Elliptical ridges and the distribution of reorientation angles in two-dimensional exchange NMR

1. Premises

A two-dimensional exchange spectrum correlates the precession frequency of a spin before a mixing time tₘ with its frequency afterwards. We derive this spectrum for a powder from four premises.

(a) The nuclei are uncoupled spins 1/2 in a strong field along the unit vector b, and the chemical shift is treated in first order. The shift tensor is axially symmetric about a unit vector n fixed in the molecule, and its principal values are the same at all sites.

(b) The axis is constant during the evolution time t₁, where it is n₁, and during the detection time t₂, where it is n₂. It may reorient during tₘ. Magnetization is not transferred between different nuclei.

(c) The pulses are ideal. Relaxation is the same for all sites and orientations, and its effect is divided out of the signal.

(d) The crystallites are oriented isotropically, and the motion within a crystallite is independent of the field direction. In the crystallite frame, b is therefore uniformly distributed over the unit sphere, whatever the pair n₁, n₂.

Frequencies are angular frequencies measured from the isotropic shift, with the sign convention that transverse magnetization evolves as exp(iωt). The traceless part of the tensor has the principal values δ along n and −δ/2 perpendicular to it. The first-order frequency is the component of this tensor along b. With θ the angle between n and b,

ω = δ cos²θ − (δ/2) sin²θ = (δ/2)(3 cos²θ − 1) = (δ/4)(1 + 3 cos 2θ).   (1)

We take δ > 0, so that −δ/2 ≤ ω ≤ δ. A change in the sign of δ reverses both frequency axes.

Equation (1) is unchanged when n is replaced by −n. We may thus choose the sign of n₂ so that n₁·n₂ ≥ 0, and define the reorientation angle by

cos β = |n₁·n₂|,   0 ≤ β ≤ π/2.   (2)

Turning the axis through β, or through π − β in the opposite sense, gives the same pair of frequencies.

2. The spectrum as a joint probability density

The first pulse creates transverse magnetization, which acquires the phase ω₁t₁. The second pulse stores one component along the field, proportional to cos ω₁t₁ or to sin ω₁t₁ according to the pulse phase. The other component is discarded. After tₘ the third pulse returns the stored part to the transverse plane, where it precesses at ω₂. By (b) and (c), the two normalized signals are

F_c = ⟨cos(ω₁t₁) exp(iω₂t₂)⟩,   F_s = ⟨sin(ω₁t₁) exp(iω₂t₂)⟩,

where the brackets denote the average over all spins.

The combinations F_c ± iF_s equal ⟨exp(±iω₁t₁ + iω₂t₂)⟩. Together with their complex conjugates they give ⟨exp(iω₁t₁ + iω₂t₂)⟩ for all four sign combinations of t₁ and t₂. This is the characteristic function of the pair (ω₁, ω₂). Its Fourier transform, the absorption spectrum S(ω₁, ω₂; tₘ), is therefore the joint probability density of the two frequencies, with unit integral. The calculation of the spectrum is reduced to a problem of geometry.

3. The two direction cosines

Consider first the spins that share one angle β > 0. Choose axes such that

n₁ = (0, 0, 1),   n₂ = (sin β, 0, cos β),   b = (sin θ cos φ, sin θ sin φ, cos θ).

The frequencies depend on the two direction cosines

u = n₁·b = cos θ,   v = n₂·b = cos θ cos β + sin θ sin β cos φ.   (3)

By (d), the probability of an element of solid angle is du dφ/(4π). We change variables from (u, φ) to (u, v). At fixed u,

(∂v/∂φ)² = sin²θ sin²β sin²φ = (1 − u²) sin²β − (v − u cos β)²,

where the second form follows from sin²φ = 1 − cos²φ and (3). Expanding the square gives (∂v/∂φ)² = G, with

G(u, v) = sin²β − u² − v² + 2uv cos β.   (4)

Each point with G > 0 is reached from two azimuths, φ and −φ, and points with G < 0 are not reached. The joint density of u and v is thus

W(u, v) = 2/(4π|∂v/∂φ|) = 1/(2π√G)   for G > 0,   (5)

and zero for G < 0.

Since n₁ × n₂ = (0, sin β, 0), the first expression for (∂v/∂φ)² also shows that

G = [b·(n₁ × n₂)]².   (6)

Hence W diverges when the field lies in the plane spanned by the two axes. There the two azimuths merge, and v is stationary with respect to φ.

4. The spectrum for one reorientation angle

Equation (1) fixes the magnitudes of the direction cosines. We write them as

x = |u| = √[(1 + 2ω₁/δ)/3],   y = |v| = √[(1 + 2ω₂/δ)/3],   (7)

so that dω₁ = 3δx dx and dω₂ = 3δy dy. Because x is uniformly distributed between 0 and 1, the one-dimensional powder spectrum is

f(ω₁) = 1/(3δx).   (8)

Four points, (u, v) = (±x, ±y), contribute to one pair of frequencies. As G is unchanged when both signs are reversed, they give two distinct values,

G₊ = sin²β − x² − y² + 2xy cos β,
G₋ = sin²β − x² − y² − 2xy cos β,

each occurring twice. Adding the four densities (5) and dividing by the Jacobian 9δ²xy yields the elementary spectrum

S_β(ω₁, ω₂) = [1/√G₊ + 1/√G₋]/(9πδ²xy).   (9)

Each term is included where its G is positive and omitted elsewhere. The spectrum is symmetric under exchange of ω₁ and ω₂. Its integral over ω₂ is the distribution of ω₁, namely f(ω₁), for every β.

For β = 0 the two frequencies are equal. The elementary spectrum S₀ is then f(ω₁) multiplied by a Dirac delta function of ω₁ − ω₂: the powder pattern lies on the diagonal.

5. The ridges

Let 0 < β < π/2. Equation (9) diverges where G₊ or G₋ tends to zero from above. By (6), this happens for fields in the plane of n₁ and n₂. Let ψ be the angle of such a field from n₁, counted in the sense leading away from n₂. Then u = cos ψ and v = cos(ψ + β), and (1) gives

ω₁ = (δ/4)(1 + 3 cos 2ψ),
ω₂ = (δ/4)[1 + 3 cos(2ψ + 2β)].   (10)

The curve closes as ψ runs from 0 to π. To identify it, introduce coordinates along the diagonal and the antidiagonal, with origin at (δ/4, δ/4):

p = (ω₁ + ω₂ − δ/2)/√2,   q = (ω₁ − ω₂)/√2.

The sum and difference formulas for cosines give

cos 2ψ + cos(2ψ + 2β) = 2 cos β cos(2ψ + β),
cos 2ψ − cos(2ψ + 2β) = 2 sin β sin(2ψ + β).

With the abbreviation a = 3δ/(2√2), equation (10) becomes

p = a cos β cos(2ψ + β),   q = a sin β sin(2ψ + β).   (11)

This is an ellipse centred at ω₁ = ω₂ = δ/4. Its semi-axes along the diagonal and the antidiagonal are

a∥ = a cos β,   a⊥ = a sin β,

and their ratio is

a⊥/a∥ = tan β.   (12)

If the angle between the axes is counted from 0 to π instead, the ratio is the absolute value of its tangent. The anisotropy cancels in (12), so the shape of the ridge gives β without knowledge of δ. The ellipse is elongated along the diagonal for β < π/4, is a circle at β = π/4, and is elongated along the antidiagonal for β > π/4. As β tends to 0 it collapses onto the diagonal, and as β tends to π/2 it collapses onto the line ω₁ + ω₂ = δ/2.

The strength of the singularity follows from (4). On the curve G = 0,

u ∂G/∂u + v ∂G/∂v = −2 sin²β ≠ 0,

so G has a simple zero. Where xy ≠ 0, the change of variables (7) is smooth and invertible. The spectrum therefore diverges as the inverse square root of the distance from the ellipse, which is an integrable singularity.

To locate the rest of the intensity, note that (7) gives x² + y² = 1 + p/a and x² − y² = q/a. Using 4x²y² = (x² + y²)² − (x² − y²)², we find

G₊G₋ = (cos²β + p/a)² − cos²β [(1 + p/a)² − (q/a)²]
     = sin²β cos²β (p²/a∥² + q²/a⊥² − 1).   (13)

Inside the ellipse the product is negative. Since G₊ ≥ G₋, the first term of (9) is present there and the second is absent. Outside the ellipse the two functions have the same sign. The function G₋ is positive at x = y = 0 and decreases with both x and y. Both terms thus contribute between the ellipse and the corner ω₁ = ω₂ = −δ/2, and the spectrum vanishes in the remaining outer regions.

The factor 1/(xy) in (9) produces two further ridges, which are straight. As x tends to 0 with 0 < y < sin β, both G₊ and G₋ tend to sin²β − y² > 0, and the spectrum diverges as 1/x, that is, as (ω₁ + δ/2)^(−1/2). This ridge occupies the segment

ω₁ = −δ/2,   −δ/2 ≤ ω₂ ≤ (δ/2)(3 sin²β − 1).   (14)

It ends at the point ψ = π/2 of (10), where the ellipse touches the edge of the spectrum. The other straight ridge is its mirror image in the diagonal. The singular set of S_β consists of the ellipse and these two segments.

6. The distribution of reorientation angles

Let R(β; tₘ) dβ be the fraction of spins whose angle (2), after the mixing time, lies between β and β + dβ. Its integral from 0 to π/2 is one. Discrete angles appear in R as delta functions, and those at an end of the interval count with their full weight.

By (d), the derivation of (9) holds for every pair n₁, n₂, and its result depends on the pair through β alone. The law of total probability then gives

S(ω₁, ω₂; tₘ) = ∫ R(β; tₘ) S_β(ω₁, ω₂) dβ,   (15)

where this and the following integrals over β run from 0 to π/2. Under premises (a) to (d), every exchange spectrum has this form, whatever the mechanism of the motion. All contributions are non-negative, so their singularities cannot cancel: each discrete angle with 0 < β < π/2 contributes its own ellipse.

Conversely, the spectrum determines R. Let Pₗ be the Legendre polynomial of even degree l. Averaged over φ, the addition theorem for spherical harmonics turns Pₗ(v), with v from (3), into Pₗ(u)Pₗ(cos β). The average of Pₗ(u)² over u is 1/(2l + 1). For even l the signs of u and v drop out, and (15) gives

∬ Pₗ(x) Pₗ(y) S dω₁ dω₂ = [1/(2l + 1)] ∫ R(β; tₘ) Pₗ(cos β) dβ.   (16)

The even Legendre polynomials span all polynomials in cos²β, so (16) supplies all moments of cos²β. A probability distribution on a finite interval is determined by its moments (Hausdorff's theorem), and cos²β is a one-to-one function of β between 0 and π/2. Two motions therefore give the same spectrum at a given tₘ if and only if they have the same R.

For l = 2, equation (1) reads ω₁ = δP₂(x) and ω₂ = δP₂(y). Hence ⟨ω₁ω₂⟩ = (δ²/5)⟨P₂(cos β)⟩ and ⟨ω₁²⟩ = ⟨ω₂²⟩ = δ²/5. With 1 − P₂(cos β) = (3/2) sin²β, the mean square change of frequency is

⟨(ω₁ − ω₂)²⟩ = (3δ²/5) ∫ R(β; tₘ) sin²β dβ.   (17)

7. Illustration: helical jumps in a model of polyoxymethylene

We model a polyoxymethylene chain as a rigid helix of CH₂O units, observed through dilute ¹³C nuclei. All its parameters, including the axial symmetry of the tensor, are assumed, and the results are those of the model.

The helix is assumed to have N = 9 units in 5 turns, so that successive units differ by a rotation through γ = 200° about the helix axis. The assumed anisotropy is δ/2π = 4 kHz, and n makes an assumed angle χ = 80° with the helix axis. A jump rotates the chain through ±γ and shifts it by one unit, carrying the helix into itself. Jumps occur independently, at an assumed rate k = 1 s⁻¹ in each direction.

We choose tₘ = 0.5 s and limit t₁ + t₂ to 2 ms. The probability of a jump during evolution or detection, which premise (b) sets to zero, is then at most 1 − exp[−2k(t₁ + t₂)] = 0.0040.

After a net number m of steps, the component cos χ of n along the helix axis is unchanged, while the perpendicular component, of length sin χ, has turned through mγ. Equation (2) gives, for every unit of the chain,

cos βₘ = |cos²χ + sin²χ cos mγ|.   (18)

The orientation repeats after N steps, so m is counted modulo N. Its probability ρₘ obeys

dρₘ/dt = k(ρₘ₊₁ + ρₘ₋₁ − 2ρₘ),

with ρ₀ = 1 at t = 0. Substitution shows that the mode exp(2πijm/N), with integer j, decays at the rate 2k[1 − cos(2πj/N)]. The initial state contains each of the N modes with amplitude 1/N. Pairing j with N − j cancels the imaginary parts and leaves

ρₘ = (1/N) Σⱼ cos(2πjm/N) exp{−2ktₘ[1 − cos(2πj/N)]},   (19)

where j runs from 0 to N − 1.

The steps m and −m have equal probabilities and equal angles. Thus R consists of a delta function at β = 0 with weight w₀ = ρ₀ and four more at β₁ to β₄ with weights wₘ = 2ρₘ. The diagonal pattern has the weight w₀ = 0.4658, and the four ellipses are as follows.

|m|    βₘ (degrees)    wₘ    a∥/2π (kHz)    a⊥/2π (kHz)    a⊥/a∥
1    28.2    0.4158    3.74    2.01    0.536
2    39.4    0.0999    3.28    2.69    0.820
3    62.9    0.0163    1.93    3.78    1.96
4    78.5    0.0022    0.84    4.16    4.94

On the scale ω/2π, the spectrum extends from -2.0 to 4.0 kHz in each dimension, and all four ellipses are centred at 1.0 kHz on both axes. The first two are elongated along the diagonal and the last two along the antidiagonal. By (17), the root-mean-square change of ω/2π is 1.19 kHz.

The largest off-diagonal weight belongs to a single net step. In that step the chain rotates through 200° and the tensor axis turns through 151.8°, which (2) reduces to β₁ = 28.2°. By (14), the accompanying straight ridges run from -2.00 to -0.66 kHz. Since (18) contains no time and (19) contains no tensor parameter, the shapes of the ellipses are fixed by γ and χ, and their weights, for given N, by the product ktₘ.

Equation (11) turns each angle βₘ of (18) into an elliptical ridge, and the figure shows the halves with q ≥ 0 for δ/2π = 4 kHz, γ = 200° and χ = 80°. The other halves are their mirror images in the diagonal q = 0, along which each curve is continued beyond the ends of its ellipse. As the angle grows from β₁ = 28.2° to β₄ = 78.5°, the ridge contracts along the diagonal and extends along the antidiagonal, so that the ratio a⊥/a∥ = tan βₘ rises from 0.536 to 4.94.

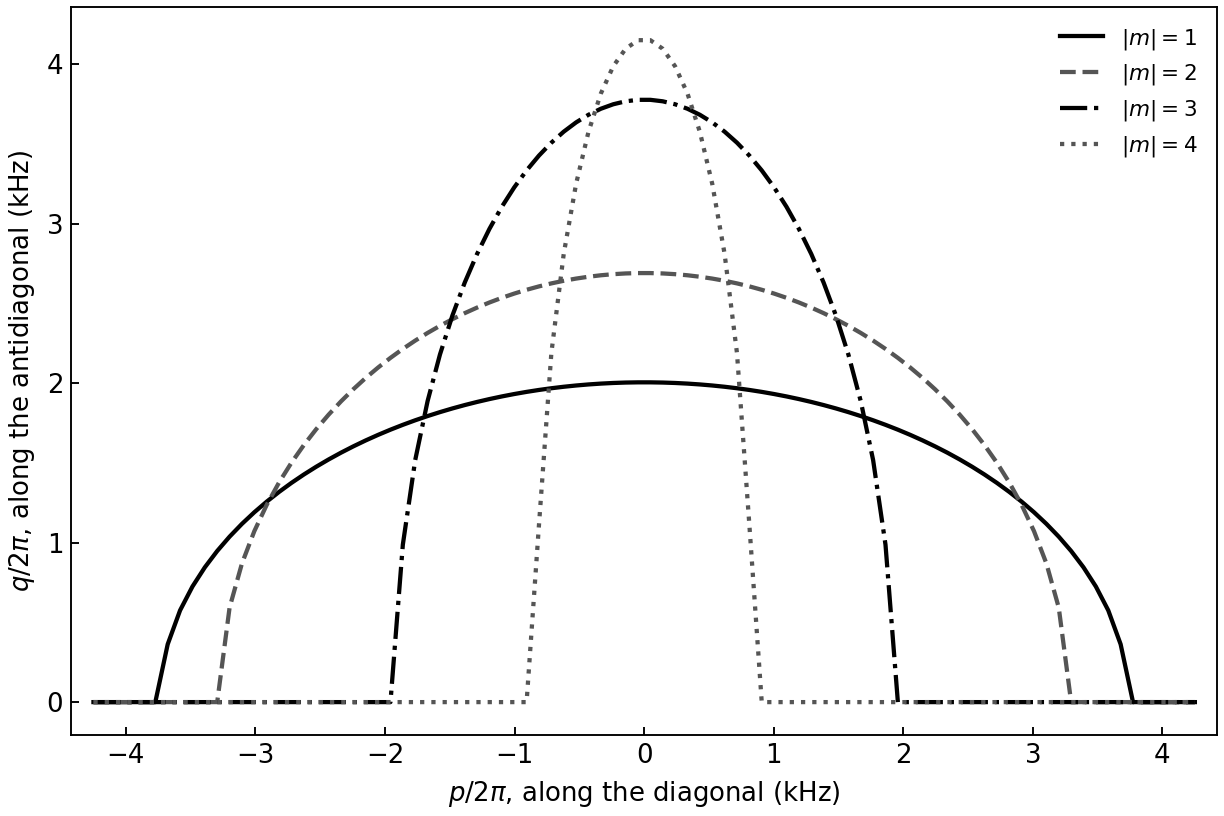

